# Bias-independent gain limit of a floating-gate transistor

## Problem

A p-channel floating-gate transistor serves as a current source. Its source and body are connected to the positive supply, its drain feeds a load, and the charge stored on the floating gate sets the current. The floating gate is coupled to the control gate through the capacitance $C_{PP}$ and to the drain through the capacitance $C_D$.

- **(a)** Find the floating-gate voltage in terms of the terminal voltages and the stored charge.
- **(b)** Find the transconductance $g_m$ and the output conductance $g_{ds}$ seen at the terminals.
- **(c)** Show that ideal saturation and constant capacitances give $g_m/g_{ds}=C_{PP}/C_D$ at every saturation bias.
- **(d)** Extend the result to finite voltage changes, and find the voltage gain with a load.
- **(e)** Find the saturation range and the output characteristics of the current source for explicit current laws.
- **(f)** Show that $C_{PP}/C_D$ is an upper limit when the underlying transistor has an output conductance of its own.
- **(g)** Determine which capacitances have to be constant for the ratio to be independent of bias.
- **(h)** Evaluate the results for a model current source.

## Conventions and premises

The potentials of the control gate, floating gate, source, drain and body are $V_G$, $V_F$, $V_S$, $V_D$ and $V_B$. Source and body are tied together and held fixed, so $V_B=V_S$. Voltages are measured downward from the source:

$$V_{SG}=V_S-V_G,\qquad V_{SF}=V_S-V_F,\qquad V_{SD}=V_S-V_D .$$

The current $I$ is counted positive when it flows from the source through the channel and out of the drain. The net charge $Q$ on the floating gate carries its sign, so stored electrons give $Q<0$. The terminal conductances and the intrinsic gain $A$ are defined by

$$g_m=\left(\frac{\partial I}{\partial V_{SG}}\right)_{V_{SD},\,Q},\qquad g_{ds}=\left(\frac{\partial I}{\partial V_{SD}}\right)_{V_{SG},\,Q},\qquad A=\frac{g_m}{g_{ds}} .$$

Counting the current into the drain and measuring the voltages upward from the source reverses the sign of both numerator and denominator in each derivative, so it gives the same $g_m$ and $g_{ds}$.

The *underlying transistor* is the same device with $V_F$ imposed from outside, as if a wire were attached to the floating gate. Four premises are used.

**P1. Isolated gate.** The floating gate is an equipotential conductor. No charge enters or leaves it while the terminal voltages are varied, so $Q$ is constant.

**P2. Constant coupling.** The floating gate is coupled to control gate, drain, source and body by four positive capacitances $C_{PP}$, $C_D$, $C_S$ and $C_B$ that do not depend on bias. Charge induced by the channel is counted in $C_S$ and $C_B$. Constant contact potentials are absorbed into the current law of P3.

**P3. Quasi-static current law.** At fixed temperature the current of the underlying transistor is a continuously differentiable function $I=F(V_{SF},V_{SD})$. The control gate has no influence on the channel other than through $V_F$. At the biases considered, $\partial F/\partial V_{SF}>0$.

**P4. Ideal saturation.** In a region of bias called the saturation region, $F$ does not depend on $V_{SD}$. There $F(V_{SF},V_{SD})=f(V_{SF})$, where $f$ is defined on an interval of $V_{SF}$ and, by P3, has the derivative $f'>0$. The form of $f$ is left open.

## Solution

### (a) The floating-gate voltage

By P2, each capacitor places on the floating gate a charge equal to its capacitance times the potential of the floating gate relative to the other electrode. The four contributions add up to the stored charge:

$$Q=C_{PP}(V_F-V_G)+C_D(V_F-V_D)+C_S(V_F-V_S)+C_B(V_F-V_B). \tag{1}$$

Collect the terms in $V_F$ and introduce the total capacitance $C_T=C_{PP}+C_D+C_S+C_B$. Solving for $V_F$ gives

$$V_F=\frac{C_{PP}V_G+C_DV_D+C_SV_S+C_BV_B+Q}{C_T}. \tag{2}$$

To refer this to the source, write $V_S=(C_{PP}+C_D+C_S+C_B)V_S/C_T$ and subtract (2). The term in $C_S$ cancels identically, and the term in $C_B$ cancels because $V_B=V_S$. What remains is

$$V_{SF}=\alpha_G V_{SG}+\alpha_D V_{SD}-\frac{Q}{C_T},\qquad \alpha_G=\frac{C_{PP}}{C_T},\qquad \alpha_D=\frac{C_D}{C_T}. \tag{3}$$

Since all four capacitances are positive, each coupling ratio lies between 0 and 1, and $\alpha_G+\alpha_D<1$. Stored electrons make $-Q/C_T$ positive. They raise $V_{SF}$ and therefore, by P3, increase the current of the p-channel device.

Equation (3) contains $V_{SG}$ and $V_{SD}$ in the same way, each multiplied by its own coupling ratio. In this sense the drain is a second gate: lowering the drain potential pulls the floating gate down, as lowering the control-gate potential does.

### (b) The terminal conductances

By P1 the charge $Q$ is constant, and by P2 so are $C_T$, $\alpha_G$ and $\alpha_D$. Differentiating (3) therefore gives

$$\left(\frac{\partial V_{SF}}{\partial V_{SG}}\right)_{V_{SD},\,Q}=\alpha_G,\qquad \left(\frac{\partial V_{SF}}{\partial V_{SD}}\right)_{V_{SG},\,Q}=\alpha_D . \tag{4}$$

Inserting (3) into the current law of P3 expresses the current in terminal quantities:

$$I=F\!\left(\alpha_G V_{SG}+\alpha_D V_{SD}-\frac{Q}{C_T},\;V_{SD}\right). \tag{5}$$

Denote the conductances of the underlying transistor by

$$g_{mF}=\left(\frac{\partial F}{\partial V_{SF}}\right)_{V_{SD}},\qquad g_{dF}=\left(\frac{\partial F}{\partial V_{SD}}\right)_{V_{SF}} .$$

The control-gate voltage appears in the first argument of (5), so the chain rule gives one term. The drain voltage appears in both arguments, so the chain rule gives two:

$$g_m=\alpha_G\,g_{mF},\qquad g_{ds}=\alpha_D\,g_{mF}+g_{dF}. \tag{6}$$

The difference between $g_{ds}$ and $g_{dF}$ lies in what is held fixed. In $g_{dF}$ the floating-gate voltage is fixed. In $g_{ds}$ the control-gate voltage and the charge are fixed, and the floating gate follows the drain with the weight $\alpha_D$. Equation (6) rests on P1 to P3 and holds both inside and outside saturation.

### (c) The gain in ideal saturation

In the saturation region P4 gives $g_{dF}=0$ and $g_{mF}=f'(V_{SF})$. Equation (6) becomes

$$g_m=\frac{C_{PP}}{C_T}\,f'(V_{SF}),\qquad g_{ds}=\frac{C_D}{C_T}\,f'(V_{SF}). \tag{7}$$

The terminal output conductance is thus positive, although that of the underlying transistor is zero. Both conductances contain the same factor $f'(V_{SF})/C_T$, evaluated at the same operating point. This factor is nonzero by P3 and can be cancelled:

$$\boxed{\;\frac{g_m}{g_{ds}}=\frac{C_{PP}}{C_D}\equiv A_0\;} \tag{8}$$

Equation (8) holds at every bias at which P1 to P4 hold. Three consequences follow from the cancellation.

1. The terminal voltages and the stored charge enter (7) through $V_{SF}$, in the common factor. Changing the bias or reprogramming the charge changes $g_m$ and $g_{ds}$ in the same proportion.
2. The function $f$ has dropped out. Threshold voltage, mobility, channel dimensions and temperature leave the ratio unchanged insofar as they act on $f$ and leave $C_{PP}$ and $C_D$ as they are.
3. The total capacitance has dropped out. At a fixed current, $V_{SF}$ and $f'$ are fixed, so extra capacitance to source or body lowers both conductances in proportion to $1/C_T$ and leaves their ratio unchanged.

For an n-channel device, measure the voltages upward from the source and count the current into the drain. Equation (2) then gives $V_{FS}=\alpha_GV_{GS}+\alpha_DV_{DS}+Q/C_T$. Its derivatives are again $\alpha_G$ and $\alpha_D$, so the same steps lead to (8).

### (d) Finite changes and the gain with a load

In saturation, (5) can be written as

$$I=f\!\left(\alpha_G\left[V_{SG}+\frac{V_{SD}}{A_0}\right]-\frac{Q}{C_T}\right), \tag{9}$$

because $\alpha_D/\alpha_G=1/A_0$. The two terminal voltages act through the single combination in square brackets. Transfer curves $I(V_{SG})$ taken at different drain voltages are therefore copies of one another, shifted along the voltage axis.

Since $f'>0$ on an interval, $f$ is strictly increasing. Two saturated bias points with the same $Q$ thus carry the same current if and only if they have the same value of the bracket. For the differences between two such points this means

$$\Delta V_{SG}=-\frac{\Delta V_{SD}}{A_0},\qquad\text{or}\qquad C_{PP}\,\Delta V_G+C_D\,\Delta V_D=0 . \tag{10}$$

No expansion in small quantities was made, so (10) holds for steps of any size whose end points are both in saturation. The lines of constant current in the plane of $V_{SG}$ and $V_{SD}$ are parallel straight lines.

The second form of (10) also follows directly from the charge balance. A fixed current fixes $V_F$, so the charges on $C_S$ and $C_B$ stay constant. The other two contributions to (1) change by $-C_{PP}\Delta V_G$ and $-C_D\Delta V_D$, and by P1 these changes must add up to zero.

Now let the drain feed a load that draws the current $I_L(V_D)$, with differential conductance $G_L=dI_L/dV_D\ge 0$. Kirchhoff's current law at the drain requires $I=I_L$. The source potential is fixed, so $dV_{SG}=-dV_G$ and $dV_{SD}=-dV_D$. The differential of the current balance is

$$-g_m\,dV_G-g_{ds}\,dV_D=G_L\,dV_D .$$

Solving for the voltage gain and using (8) gives

$$A_v=\frac{dV_D}{dV_G}=-\frac{g_m}{g_{ds}+G_L}=-\frac{A_0}{1+G_L/g_{ds}} . \tag{11}$$

The stage inverts, and $|A_v|\le A_0$ for every load with $G_L\ge0$. An ideal current sink has $G_L=0$ and gives $A_v=-A_0$, in agreement with (10).

### (e) Characteristics of the current source

Define the output resistance $r_o=1/g_{ds}$ and the Early voltage at the operating point, $V_A=I/g_{ds}$. The reciprocal of $V_A$ is the fractional change of current per unit change of $V_{SD}$. From (7) and (8),

$$r_o=\frac{1}{\alpha_D f'},\qquad V_A=\frac{f}{\alpha_D f'},\qquad \frac{g_m}{I}\,V_A=A_0 . \tag{12}$$

By the last relation, a change of bias that makes the current less sensitive to the drain makes it less sensitive to the control gate by the same factor.

**Square law.** Let $V_T>0$ be the magnitude of the threshold voltage of the underlying transistor, $K>0$ a constant, and $V_{ov}=V_{SF}-V_T$ the overdrive. Take $F=0$ for $V_{ov}\le0$, and for positive overdrive take

$$F=\begin{cases}K\left(V_{ov}V_{SD}-\tfrac12V_{SD}^2\right), & 0\le V_{SD}<V_{ov},\\ \tfrac12KV_{ov}^2, & V_{SD}\ge V_{ov}.\end{cases} \tag{13}$$

The second branch satisfies P4. By (3), the overdrive itself depends on the drain voltage:

$$V_{ov}=V_0+\alpha_DV_{SD},\qquad V_0=\alpha_GV_{SG}-\frac{Q}{C_T}-V_T . \tag{14}$$

For $V_0>0$, the saturation condition $V_{SD}\ge V_{ov}$ reads $(1-\alpha_D)V_{SD}\ge V_0$. Because $\alpha_D<1$, division by $1-\alpha_D$ preserves the inequality:

$$V_{SD}\ge V_{SD,\mathrm{sat}}=\frac{V_0}{1-\alpha_D}. \tag{15}$$

Once saturated, the device therefore stays saturated as $V_{SD}$ increases. For $V_0\le0$ it is off until $V_{SD}$ exceeds $-V_0/\alpha_D$. Beyond that point $0<V_{ov}\le\alpha_DV_{SD}<V_{SD}$, so the drain has turned the channel on and the device conducts in saturation.

Setting $V_{ov}=0$ in (14) gives the threshold seen from the control gate:

$$V_{SG,\mathrm{th}}=\frac{C_TV_T+Q-C_DV_{SD}}{C_{PP}} .$$

It falls with $V_{SD}$ at the slope $-1/A_0$, which is the shift of the transfer curve found in (9).

In saturation $f'=KV_{ov}$, and (7) and (12) give

$$g_m=\alpha_GKV_{ov},\qquad g_{ds}=\alpha_DKV_{ov},\qquad V_A=\frac{V_{ov}}{2\alpha_D}. \tag{16}$$

A finite step $\Delta V_{SD}$ at fixed $V_{SG}$ changes the overdrive by $\alpha_D\Delta V_{SD}$. If both end points are saturated, the current is multiplied by $(1+\alpha_D\Delta V_{SD}/V_{ov})^2$. With $V_A$ taken at the starting point,

$$\frac{\Delta I}{I}=\frac{\Delta V_{SD}}{V_A}+\left(\frac{\Delta V_{SD}}{2V_A}\right)^2 . \tag{17}$$

**Exponential law.** As a second case take $f=I_0\exp(V_{SF}/U)$, with positive constants $I_0$ and $U$. Then $f'=I/U$, and

$$g_m=\frac{\alpha_GI}{U},\qquad g_{ds}=\frac{\alpha_DI}{U},\qquad V_A=\frac{U}{\alpha_D}.$$

Here both conductances are proportional to $I$, whereas in (16) both are proportional to $\sqrt I$. The Early voltage is constant here and proportional to $\sqrt I$ in (16). In both cases the ratio of the conductances is $\alpha_G/\alpha_D=A_0$.

### (f) The ratio as an upper limit

Keep P1 to P3 and replace P4 by the weaker premise $g_{dF}\ge0$. Dividing the second equation of (6) by the first gives

$$\frac1A=\frac{C_D}{C_{PP}}+\frac{g_{dF}}{\alpha_G\,g_{mF}} . \tag{18}$$

The last term is not negative. Hence $A\le A_0$, with equality if and only if $g_{dF}=0$. For $g_{dF}>0$, introduce the intrinsic gain of the underlying transistor, $A_F=g_{mF}/g_{dF}$. Taking the factor $1/A_0$ out of the right side of (18) and using $A_0/\alpha_G=1/\alpha_D$ leads to

$$A=\frac{A_0}{1+\dfrac{1}{\alpha_DA_F}} . \tag{19}$$

The terminal gain rises monotonically with $A_F$. It equals $A_0/2$ at $A_F=C_T/C_D$ and tends to $A_0$ as $A_F\to\infty$. No reduction of $g_{dF}$ toward zero can lift it above the capacitance ratio.

Below saturation, the first branch of (13) has $g_{mF}=KV_{SD}$ and $g_{dF}=K(V_{ov}-V_{SD})$. For $0<V_{SD}<V_{ov}$, equation (18) becomes

$$\frac1A=\frac1{A_0}+\frac{V_{ov}-V_{SD}}{\alpha_GV_{SD}} .$$

The gain is below $A_0$ throughout this range and reaches $A_0$ continuously at the saturation boundary.

To describe imperfect saturation, multiply the saturated current by $1+\lambda V_{SD}$, with a constant $\lambda>0$. Then $g_{mF}=KV_{ov}(1+\lambda V_{SD})$ and $g_{dF}=\tfrac12\lambda KV_{ov}^2$, so that

$$A_F=\frac{2\,(1+\lambda V_{SD})}{\lambda V_{ov}} . \tag{20}$$

Through (19), the terminal gain now depends on bias and falls as the overdrive rises at fixed $V_{SD}$.

### (g) Which capacitances have to be constant

Keep P1, P3 and P4, and replace P2 by a nonlinear charge balance:

$$Q=q_G(V_{SG}-V_{SF})+q_D(V_{SD}-V_{SF})+q_R(-V_{SF}).$$

The three functions $q_G$, $q_D$ and $q_R$ are continuously differentiable, and their arguments are $V_F-V_G$, $V_F-V_D$ and $V_F-V_S$. The function $q_R$ is the charge facing source, body and channel; it is taken to have no separate dependence on the drain voltage in saturation. The derivatives $c_G$, $c_D$ and $c_R$ of these functions are the differential capacitances, and they are taken to be positive.

At constant $Q$, the differential of the balance is

$$0=c_G\,(dV_{SG}-dV_{SF})+c_D\,(dV_{SD}-dV_{SF})-c_R\,dV_{SF},$$

which gives

$$dV_{SF}=\frac{c_G\,dV_{SG}+c_D\,dV_{SD}}{c_G+c_D+c_R}. \tag{21}$$

By P4, $dI=f'\,dV_{SF}$. The factor $f'/(c_G+c_D+c_R)$ is common to both conductances, and therefore

$$\frac{g_m}{g_{ds}}=\frac{c_G}{c_D}. \tag{22}$$

The capacitance $c_R$ has cancelled. Constant values $c_G=C_{PP}$ and $c_D=C_D$ are thus sufficient for (8), even when the capacitance to source, body and channel varies with bias. If the quotient $c_G/c_D$ varies with bias, the gain varies with it.

### (h) Numerical illustration

Consider a model p-channel current source that obeys P1 to P4 with the square law (13). Its assumed capacitances are $C_{PP}$ = 20 fF, $C_D$ = 0.5 fF, $C_S$ = 6 fF and $C_B$ = 3.5 fF. Its assumed transistor parameters are $K$ = 100 µA/V² and $V_T$ = 0.7 V. All results below are those of this model.

The given potentials are $V_S$ = 3.0 V, $V_G$ = 2.0 V and $V_D$ = 1.5 V, so that $V_{SG}$ = 1 V and $V_{SD}$ = 1.50 V. The source is to be programmed in turn to 2, 8 and 32 µA at these potentials.

**Coupling.** The total capacitance is $C_T$ = 30 fF. The coupling ratios are $\alpha_G$ = 0.667 and $\alpha_D$ = 0.0167, and (8) gives $A_0$ = 40.

**Programming and conductances.** The saturated branch of (13) requires the overdrive $V_{ov}=\sqrt{2I/K}$. Solving (14) for the charge gives

$$Q=C_{PP}V_{SG}+C_DV_{SD}-C_T\,(V_T+V_{ov}).$$

The saturation boundary follows from (15), the conductances and the Early voltage from (16), and the output resistance from $r_o=1/g_{ds}$.

| Quantity | Setting 1 | Setting 2 | Setting 3 |
|---|---|---|---|
| $I$ (µA) | 2 | 8 | 32 |
| $V_{ov}$ (V) | 0.200 | 0.400 | 0.800 |
| $Q$ (fC) | -6.25 | -12.25 | -24.25 |
| $V_{SD,\mathrm{sat}}$ (V) | 0.178 | 0.381 | 0.788 |
| $g_m$ (µS) | 13.3 | 26.7 | 53.3 |
| $g_{ds}$ (µS) | 0.333 | 0.667 | 1.33 |
| $r_o$ (MΩ) | 3 | 1.50 | 0.750 |
| $V_A$ (V) | 6 | 12 | 24 |
| $g_m/g_{ds}$ | 40 | 40 | 40 |

In each setting $V_{SD}$ exceeds $V_{SD,\mathrm{sat}}$, so the use of the saturated branch is consistent. Each charge is negative, so the three currents are set by storing electrons. From setting 1 to setting 3 the current rises by a factor of 16 and each conductance by a factor of 4, while the ratio of the conductances stays the same.

**A drain step.** Lower the drain potential by 1.0 V at fixed control-gate voltage. This raises $V_{SD}$, so the device stays saturated, and it raises $V_{SF}$ by 16.7 mV. By (17) the current increases by 17.4 %, 8.51 % and 4.21 % in the three settings. By (10), raising the control-gate potential by 25 mV restores the original current in all three.

**A load.** In setting 2, a resistor from drain to ground that carries the programmed current at the given drain potential has $G_L=I/V_D$ = 5.33 µS. Equation (11) then gives $A_v$ = −4.44. With an ideal current sink in its place, the gain is $A_v$ = −40.

**Imperfect saturation.** Keep the charges and terminal voltages, and hence the overdrives, and add an assumed $\lambda$ = 0.02 V⁻¹. Equation (20) gives the underlying transistor the gains $A_F$ = 515, 258 and 129 in the three settings. By (19), the terminal gains are $A$ = 35.8, 32.4 and 27.3. They fall with increasing current, and each lies below the limit $C_{PP}/C_D$ = 40 that the ideally saturating current source attains at every saturation bias.

The programmed current $I=\tfrac12KV_{ov}^2$ is varied in the figure through the stored charge, at fixed $V_{SG}$ = 1 V and $V_{SD}$ = 1.50 V, and the device stays saturated throughout. In ideal saturation the gain remains at $A_0$ = 40 for every current. The curves from (19) and (20) for $\lambda$ = 0.005, 0.02 and 0.08 V⁻¹ lie below this limit and approach it as the current or $\lambda$ decreases.

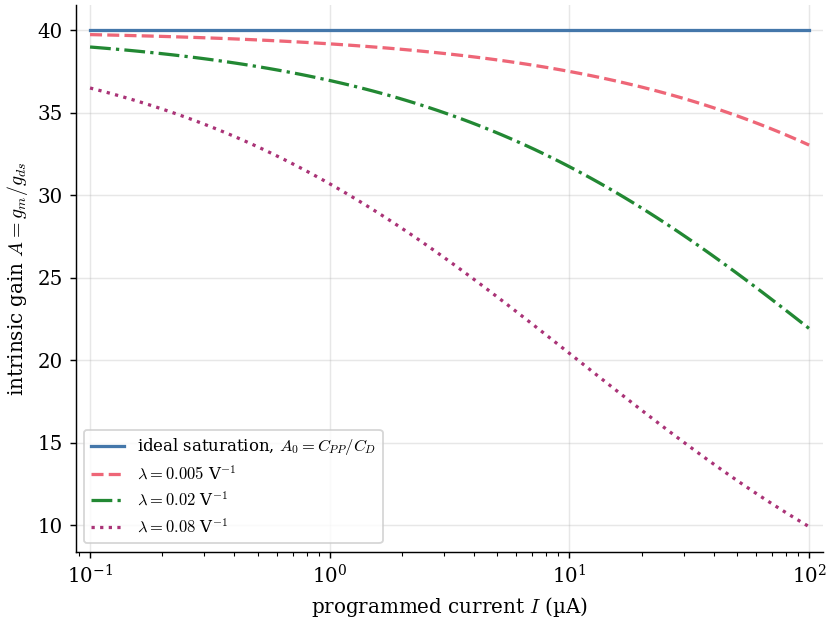

